\section*{Solution: pH response of SiO$_2$-covered silicon}

\textbf{Premises.} The oxide surface carries $N_s$ amphoteric hydroxyls per area at potential $\psi_0$ relative to the bulk electrolyte. The oxide is free of charge. At flat band silicon is uncharged too, so the oxide field vanishes and the electrolyte balances the surface charge $\sigma_0$. With pH-independent work function and dipoles, $U_{fb}=\psi_0+\text{const}$. The capacitance $C=d\sigma_0/d\psi_0$ is taken constant.

\subsection*{(a) Response and dimensional analysis}

Let $K_b$ and $K_a$ be the dissociation constants of SiOH$_2^+$ and SiOH, and $a_s=10^{-\mathrm{pH}}e^{-e\psi_0/kT}=10^{-\mathrm{pH}_s}$ the surface proton activity. Define
\begin{equation}
\delta=\sqrt{K_a/K_b}=10^{-\Delta\mathrm{p}K/2},\quad u=\ln\frac{a_s}{\sqrt{K_aK_b}},\quad y=\frac{e\psi_0}{kT},
\end{equation}
where $\Delta\mathrm{p}K=\mathrm{p}K_a-\mathrm{p}K_b$. The populations SiOH$_2^+$ : SiOH : SiO$^-$ are $\delta e^{u}:1:\delta e^{-u}$, hence
\begin{equation}
\sigma_0=eN_sf,\quad f=\frac{2\delta\sinh u}{1+2\delta\cosh u},\quad g=\frac{df}{du}=\frac{2\delta(\cosh u+2\delta)}{(1+2\delta\cosh u)^2}.
\end{equation}
The intrinsic buffer capacity is $\beta_{int}=-d(\sigma_0/e)/d\mathrm{pH}_s=N_s g\ln10$.

The four quantities $kT$, $e$, $C$, $N_s$ form one dimensionless group, $\lambda=kTC/(e^2N_s)$. Charge balance reads $\lambda y=f$. The Boltzmann factor gives $X=u+y$, with $X=(\mathrm{pH}_{pz}-\mathrm{pH})\ln10$ and $\mathrm{pH}_{pz}=(\mathrm{p}K_a+\mathrm{p}K_b)/2$. Differentiation yields
\begin{equation}
\frac{dU_{fb}}{d\mathrm{pH}}=-\alpha\,\frac{kT\ln10}{e},\qquad
\alpha=\frac{dy}{dX}=\frac{1}{1+\lambda/g}=\frac{1}{1+\dfrac{kTC\ln10}{e^2\beta_{int}}}.
\end{equation}
At flat band both band edges shift with $U_{fb}$ on the potential scale.

\subsection*{(b) Limits in $\lambda$ and $\delta$ at $X=0$}

Here $g_0=2\delta/(1+2\delta)$ and $\alpha_0=2\delta/[2\delta+\lambda(1+2\delta)]$. Expansion gives
\begin{equation}
\alpha_0\simeq
\begin{cases}
1-\lambda/g_0, & \lambda\ll g_0\\
g_0/\lambda-(g_0/\lambda)^2, & \lambda\gg g_0\\
\dfrac{2\delta}{\lambda}\left[1-\dfrac{2\delta(1+\lambda)}{\lambda}\right], & \delta\ll\delta_c\\
\dfrac{1}{1+\lambda}-\dfrac{\lambda}{2\delta(1+\lambda)^2}, & \delta\gg\delta_c
\end{cases}
\end{equation}
The crossovers are $\lambda=g_0$ and $\delta_c=\lambda/[2(1+\lambda)]$. At fixed $\delta$, large $N_s$, small $C$ or small $T$ means small $\lambda$. In the opposite limit the slope magnitude tends to $eN_sg_0\ln10/C$, free of $T$. Dense sites ($\lambda\ll1$) with close p$K$ values ($\delta\gg\delta_c$) give $\alpha_0\to1$.

\subsection*{(c) Limits in pH}

\textbf{Small $|X|$.} Since $u\simeq(1-\alpha_0)X$,
\begin{equation}
\alpha\simeq\alpha_0+\alpha_0(1-\alpha_0)^3\frac{1-4\delta}{2(1+2\delta)}X^2 .
\end{equation}
The response is smallest at $X=0$ locally if $\delta<1/4$.

\textbf{Intermediate $|X|$.} For $1\ll e^{|u|}\ll1/\delta$, $|f|\simeq g\simeq\delta e^{|u|}$. Charge balance becomes $|y|e^{|y|}=(\delta/\lambda)e^{|X|}$, solved by the Lambert function $W$:
\begin{equation}
|y|=W\!\left(\frac{\delta}{\lambda}e^{|X|}\right),\qquad \alpha=\frac{|y|}{1+|y|}\simeq1-\frac{1}{|y|}\quad(|y|\gg1).
\end{equation}
For $\delta\ll\lambda\ll1$, $\alpha=1/2$ at $|X_1|\simeq1+\ln(\lambda/\delta)$.

\textbf{Large $|X|$.} The sites saturate: $|f|\simeq1-e^{-|u|}/\delta$ and $|y|\to1/\lambda$, so
\begin{equation}
\alpha\simeq\frac{e^{1/\lambda-|X|}}{\delta\lambda}.
\end{equation}
For $\lambda\ll1$ and $\delta^2\lambda\ll1$, setting $g=\lambda$ puts this crossover at $|X_2|\simeq1/\lambda-1-\ln(\delta\lambda)$.

\subsection*{(d) Numbers}

Take $T=298$ K and the assumed model parameters $N_s=5$ nm$^{-2}$, $C=0.2$ F m$^{-2}$, $\mathrm{pH}_{pz}=2$ and $\Delta\mathrm{p}K=8$. Then $\lambda=0.00641$, and $kT\ln10/e=59.1$ mV.

\begin{center}
\begin{tabular}{lcc}
pH & $\alpha$ & $dU_{fb}/d\mathrm{pH}$ (mV) \\ \hline
$2$ & $0.0302$ & $-1.79$ \\
$4.25$ & $1/2$ & $-29.6$ \\
$7$ & $0.844$ & $-49.9$
\end{tabular}
\end{center}

From pH $2$ to $7$, $U_{fb}$ shifts by $-144$ mV; a Nernstian surface would give $-296$ mV. The saturation crossover lies above pH 14. The model is therefore sub-Nernstian because its widely separated p$K$ values leave few charged sites near $\mathrm{pH}_{pz}$.

This effect of the p$K$ separation is shown by $\alpha$ plotted against pH for three values of $\Delta\mathrm{p}K$, from the full charge balance with $T=298$ K, $N_s=5$ nm$^{-2}$, $C=0.2$ F m$^{-2}$ and $\mathrm{pH}_{pz}=2$ held fixed. The response is smallest at $\mathrm{pH}_{pz}$ and rises towards the Nernstian limit $\alpha=1$ on either side; the minimum becomes shallower as $\Delta\mathrm{p}K$ decreases.

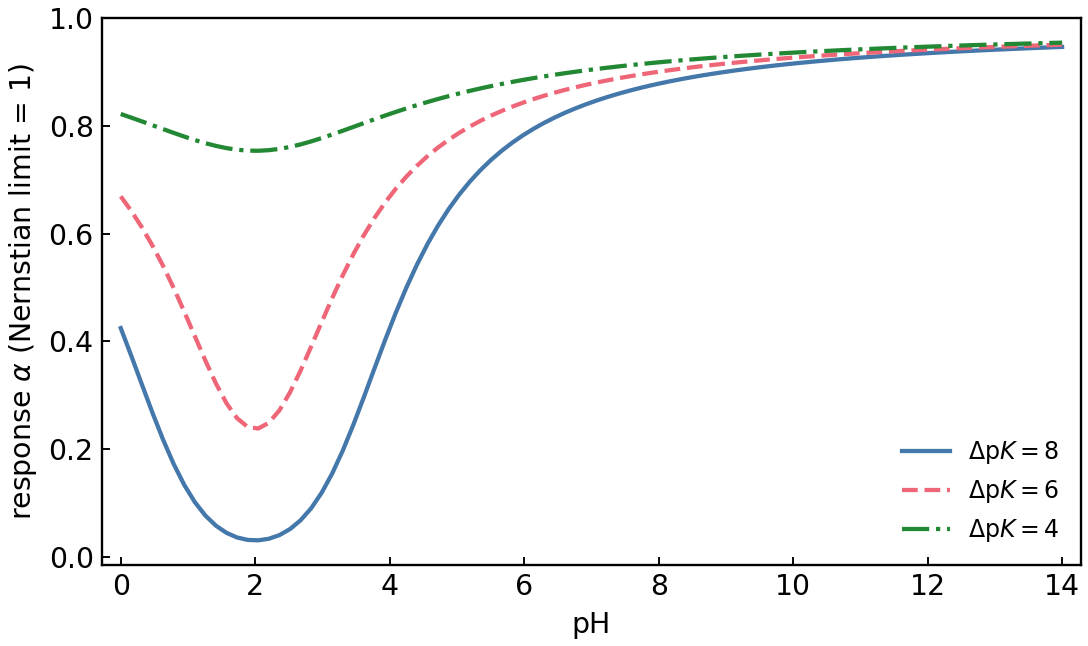

